# Residual-resistivity decay with finite interface capture

## Question

A copper film of thickness $h=$ 100 nm holds a dilute, initially uniform titanium solute. Its top surface is blocked, and a liner at its bottom captures the solute. The film is annealed at 450 °C for $t=$ 14400 s. In this model system the solute diffusivity is assumed to be $D=$ 0.5 nm²/s and the capture velocity of the liner is assumed to be $k=$ 0.005 nm/s, both at 450 °C. The numerical results below therefore belong to the model.

How does the fraction of the solute resistivity left after the anneal respond, in sign and size, to each of these changes made alone?

1. The thickness is doubled.
2. The capture velocity is doubled.
3. The diffusivity is doubled.
4. The blocked top is replaced by a second liner with the same $k$.
5. The anneal temperature is lowered to 400 °C.

## Result

Let $\rho(t)$ be the in-plane film resistivity after an anneal of duration $t$, and $\rho_m$ that of the same film without solute, all measured at one common temperature. The solute resistivity fraction is

$$f(t)=\frac{\rho(t)-\rho_m}{\rho(0)-\rho_m}.$$

With $q=kh/D$ and $\tau=Dt/h^2$,

$$f=\sum_{n=1}^{\infty}w_n e^{-b_n^2\tau},\qquad w_n=\frac{2q^2}{b_n^2\,(b_n^2+q^2+q)},\qquad b_n\tan b_n=q,$$

where $b_1<b_2<\dots$ are the positive roots.

**Premises.**

- $D$ and $k$ are positive and independent of concentration, position and time.
- Captured solute neither returns nor adds to the resistivity.
- The solute does not precipitate, and $h$ and $\rho_m$ do not change during the anneal.
- Conduction is local, with resistivity $\rho_m+\alpha c$ at solute concentration $c$. The result is taken to first order in $\alpha c_0/\rho_m$, where $c_0$ is the initial concentration.

Three consequences answer the question.

**Signs.** At fixed values of the other quantities, $f$ falls when $D$, $k$ or $t$ rises, and it rises when $h$ rises.

**Mean removal time.** The mean time that a solute atom spends in the film is

$$\Theta=\int_0^\infty f\,dt=\frac{h}{k}+\frac{h^2}{3D}.$$

The first term belongs to capture and the second to diffusion. The capture share is $\varphi=(h/k)/\Theta=3/(3+q)$.

**Bounds.** For $t>0$,

$$e^{-kt/h}<f<e^{-b_1^2Dt/h^2},$$

and the estimate $e^{-t/\Theta}$ lies between the same two bounds.

## Response by reasoning

In the reference state $q=$ 1, so the capture share is $\varphi=$ 0.750. If the parameters change to $h'$, $k'$ and $D'$, the two terms of $\Theta$ scale separately:

$$\frac{\Theta'}{\Theta}=\varphi\,\frac{h'}{h}\frac{k}{k'}+(1-\varphi)\left(\frac{h'}{h}\right)^2\frac{D}{D'}.$$

**Thickness doubled.** There is twice as much solute per unit area of liner, and the diffusion path is twice as long. The capture term doubles and the diffusion term quadruples, so $\Theta$ is multiplied by 2.50. The fraction left rises.

**Capture velocity doubled.** The capture term halves and the diffusion term stays. The factor is 0.625, and the fraction left falls.

**Diffusivity doubled.** The diffusion term halves and the capture term stays. The factor is 0.875. The fraction left falls again, but $\Theta$ responds less than it does to doubled $k$, because the capture share exceeds one half.

**Second liner.** The concentration is now symmetric about the mid-plane, where its gradient vanishes. Each half is a film of thickness $h/2$ with a blocked surface. The capture term halves and the diffusion term falls to a quarter, giving a factor of 0.438. The fraction left falls.

**Temperature lowered.** Let $D$ and $k$ follow Arrhenius laws with assumed activation energies $E_D=$ 2.0 eV and $E_k=$ 1.5 eV. With absolute temperatures $T$ and $T'$,

$$\frac{D'}{D}=\exp\left[-\frac{E_D}{k_B}\left(\frac1{T'}-\frac1T\right)\right],\qquad \frac{k'}{k}=\exp\left[-\frac{E_k}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

Here $k_B$ is the Boltzmann constant. The diffusivity is multiplied by 0.0922 and the capture velocity by 0.167. Both terms of $\Theta$ grow, its factor is 7.19, and the fraction left rises. Since $E_D>E_k$, cooling reduces $D$ by the larger factor, so $q$ rises and the capture share falls.

## Response by calculation

The table compares the estimate $e^{-t/\Theta}$ with the series. The last column is the change of $f$ from its reference value.

| Condition | $q$ | $\tau$ | $e^{-t/\Theta}$ | $f$ | Change of $f$ |
|---|---:|---:|---:|---:|---:|
| Reference | 1 | 0.720 | 0.583 | 0.579 | 0 |
| Thickness doubled | 2 | 0.180 | 0.806 | 0.785 | 0.206 |
| Capture velocity doubled | 2 | 0.720 | 0.421 | 0.418 | −0.161 |
| Diffusivity doubled | 0.500 | 1.44 | 0.539 | 0.539 | −0.0402 |
| Second liner | 0.500 | 2.88 | 0.291 | 0.291 | −0.287 |
| Temperature lowered | 1.81 | 0.0664 | 0.928 | 0.912 | 0.333 |

For the second liner, $q$ and $\tau$ are formed with $h/2$. Each sum uses the five lowest roots. Because the weights $w_n$ are positive and add to one, the omitted part is smaller than $e^{-b_5^2\tau}$. The largest value of this bound in the table is 2.2 × 10⁻⁵.

All five signs agree with the reasoning. The order of the fractions also agrees with the order of the removal times: second liner, doubled capture velocity, doubled diffusivity, reference, doubled thickness, lowered temperature.

Doubling $h$ and doubling $k$ produce the same $q$, yet $f$ moves in opposite directions. The two cases differ in $\tau$: doubling $h$ divides it by four, whereas doubling $k$ leaves it unchanged. Thus $q$ alone does not determine the response.

### Anneal time that restores the reference fraction

The series depends on the two products $Dt/h^2$ and $kt/h$, and $f$ falls when either product rises. This brackets the time needed after a change.

For doubled thickness, an anneal of $2t$ restores $kt/h$ but leaves $Dt/h^2$ at half its reference value, so $f$ is still too large. An anneal of $4t$ restores $Dt/h^2$ and doubles $kt/h$, so $f$ is too small. The required time lies between $2t$ and $4t$. Solving the series gives 2.44 $t$, or 3.52 × 10⁴ s.

For the lowered temperature, the same argument places the required time between $(k/k')t$ and $(D/D')t$, which are 5.98 $t$ and 10.8 $t$. Solving the series gives 7.06 $t$, or 1.02 × 10⁵ s.

How long must each changed film be annealed to reach the fraction that the reference film has after 14400 s? The plot shows $f$ against anneal time for the six conditions; apart from the named change, $h=$ 100 nm, $D=$ 0.5 nm²/s and $k=$ 0.005 nm/s are held fixed. Each curve reaches the reference fraction, 0.579, where it crosses the horizontal line: later than the reference anneal for doubled thickness and lowered temperature, and earlier for the other three changes.

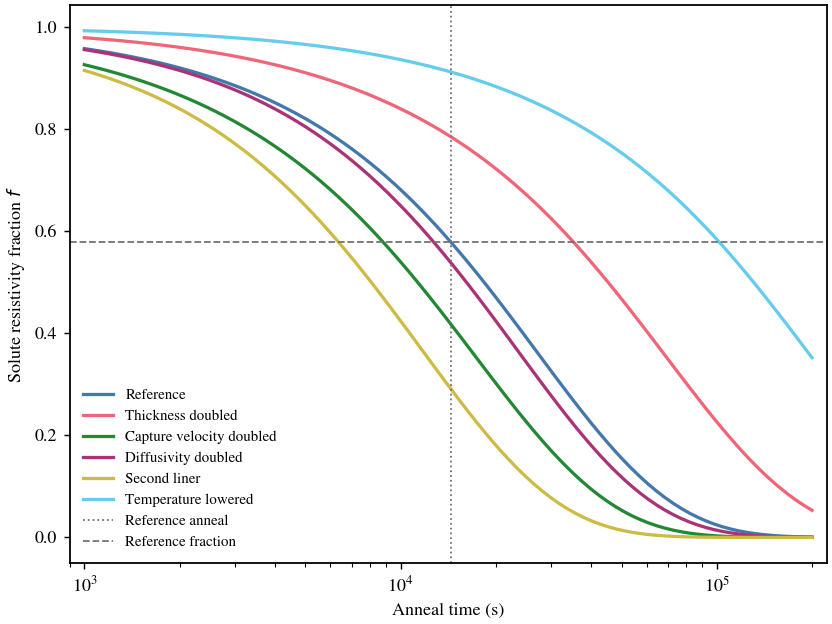

## Proofs

### From resistivity to mean concentration

Let $x$ be the distance from the blocked top. In-plane current flows through the layers of the film in parallel, so

$$\frac1\rho=\frac1h\int_0^h\frac{dx}{\rho_m+\alpha c}.$$

Expansion to first order in $\alpha c/\rho_m$ gives $1/\rho=(1/\rho_m)(1-\alpha\bar c/\rho_m)$, where $\bar c$ is the mean concentration. To the same order, $\rho=\rho_m+\alpha\bar c$. Hence $f=\bar c/c_0$.

### The series

Set $\xi=x/h$, $u=c/c_0$, $a=D/h^2$ and $r=k/h$, so that $q=r/a$ and $\tau=at$. Subscripts $t$ and $\xi$ denote derivatives. Diffusion, the blocked top, capture and the initial state read

$$u_t=a\,u_{\xi\xi},\qquad u_\xi(0,t)=0,\qquad -a\,u_\xi(1,t)=r\,u(1,t),\qquad u(\xi,0)=1.$$

Consider separated solutions $\phi(\xi)e^{-\lambda a t}$, for which $-\phi''=\lambda\phi$. Multiplication by $\phi$ and integration give

$$\lambda\int_0^1\phi^2d\xi=\int_0^1\phi'^2d\xi+q\,\phi(1)^2>0.$$

Thus $\lambda=b^2$ with $b>0$. The condition at the top selects $\phi=\cos b\xi$, and the condition at the liner gives $b\tan b=q$. There is one root in each interval from $m\pi$ to $m\pi+\pi/2$, with $m=0,1,2,\dots$, because $b\tan b$ rises there from zero without bound. Elsewhere $\tan b$ is negative or undefined, or $b\tan b$ is zero.

By the Sturm–Liouville theorem these functions are orthogonal and complete. Expanding the initial value 1 and averaging over the film gives the weight of each mode:

$$w=\frac{\left(\int_0^1\cos b\xi\,d\xi\right)^2}{\int_0^1\cos^2b\xi\,d\xi}=\frac{2\sin^2b}{b\,(b+\sin b\cos b)}.$$

From $\tan b=q/b$ follow

$$\sin^2b=\frac{q^2}{b^2+q^2},\qquad \sin b\cos b=\frac{qb}{b^2+q^2}.$$

Substitution yields $w=2q^2/[b^2(b^2+q^2+q)]$. Parseval's theorem for the function 1 gives $\sum w_n=1$.

### Mean removal time

The fraction removed between $t$ and $t+dt$ is $-f_t\,dt$. The mean removal time is therefore $-\int_0^\infty t f_t\,dt$, which equals $\int_0^\infty f\,dt$ after integration by parts, since $f$ decays exponentially.

Let $U(\xi)=\int_0^\infty u\,dt$. Integrating the diffusion equation over time gives $aU''=-1$, with $U'(0)=0$ and $-aU'(1)=rU(1)$. Hence $U'=-\xi/a$ and $U(1)=1/r$, so

$$U=\frac1r+\frac{1-\xi^2}{2a},\qquad \Theta=\int_0^1U\,d\xi=\frac1r+\frac1{3a}=\frac hk+\frac{h^2}{3D}.$$

### Bounds

The maximum principle, with Hopf's boundary lemma, gives $u>0$ for $t>0$. The gradient $v=u_\xi$ also obeys the diffusion equation. It is zero initially and at the top, and it equals $-q\,u(1,t)<0$ at the liner. Therefore $v<0$ inside the film for $t>0$: the concentration falls towards the liner.

Integration of the diffusion equation across the film gives $f_t=-r\,u(1,t)$. The liner concentration is below the mean, so $f_t>-rf$, and integration from $f(0)=1$ gives $f>e^{-rt}$. The upper bound follows from the series, because the weights are positive and add to one, while $b_n>b_1$ for $n>1$.

For the estimate, $\Theta>1/r$ by its closed form. Integrating the series gives $\Theta=\sum w_n/(ab_n^2)<1/(ab_1^2)$. Hence $e^{-t/\Theta}$ lies between the same bounds.

### Signs

Let a hat denote the Laplace transform in time with variable $s>0$, and let primes denote derivatives in $\xi$. Then

$$s\hat u-a\hat u''=1,\qquad \hat u'(0)=0,\qquad a\hat u'(1)+r\hat u(1)=0,\qquad \hat f=\int_0^1\hat u\,d\xi.$$

For any smooth $p(\xi)$ with $p'(0)=0$, two integrations by parts give

$$\int_0^1p\,d\xi=\int_0^1p\,(s\hat u-a\hat u'')\,d\xi=\int_0^1(sp-ap'')\,\hat u\,d\xi+\hat u(1)\,[a p'(1)+r p(1)].$$

First take $p=\partial\hat u/\partial r$. Differentiating the equations for $\hat u$ gives $sp-ap''=0$ and $ap'(1)+rp(1)=-\hat u(1)$. Therefore

$$\frac{\partial\hat f}{\partial r}=-\hat u(1)^2.$$

Next take $p=\partial\hat u/\partial a$. Now $sp-ap''=\hat u''$ and $ap'(1)+rp(1)=-\hat u'(1)$. One more integration by parts cancels the boundary terms and leaves

$$\frac{\partial\hat f}{\partial a}=-\int_0^1\hat u'^2\,d\xi.$$

By the convolution theorem, these relations become

$$\frac{\partial f}{\partial r}=-\int_0^tu(1,t')\,u(1,t-t')\,dt',$$

$$\frac{\partial f}{\partial a}=-\int_0^t\!\int_0^1u_\xi(\xi,t')\,u_\xi(\xi,t-t')\,d\xi\,dt'.$$

Both derivatives are negative for $t>0$, because $u$ is positive and $u_\xi$ is negative inside the film. Raising $k$ raises $r$, and raising $D$ raises $a$, so either change lowers $f$. Raising $h$ lowers both $a=D/h^2$ and $r=k/h$, so it raises $f$. Finally, $f_t=-r\,u(1,t)<0$ gives the sign for the anneal time.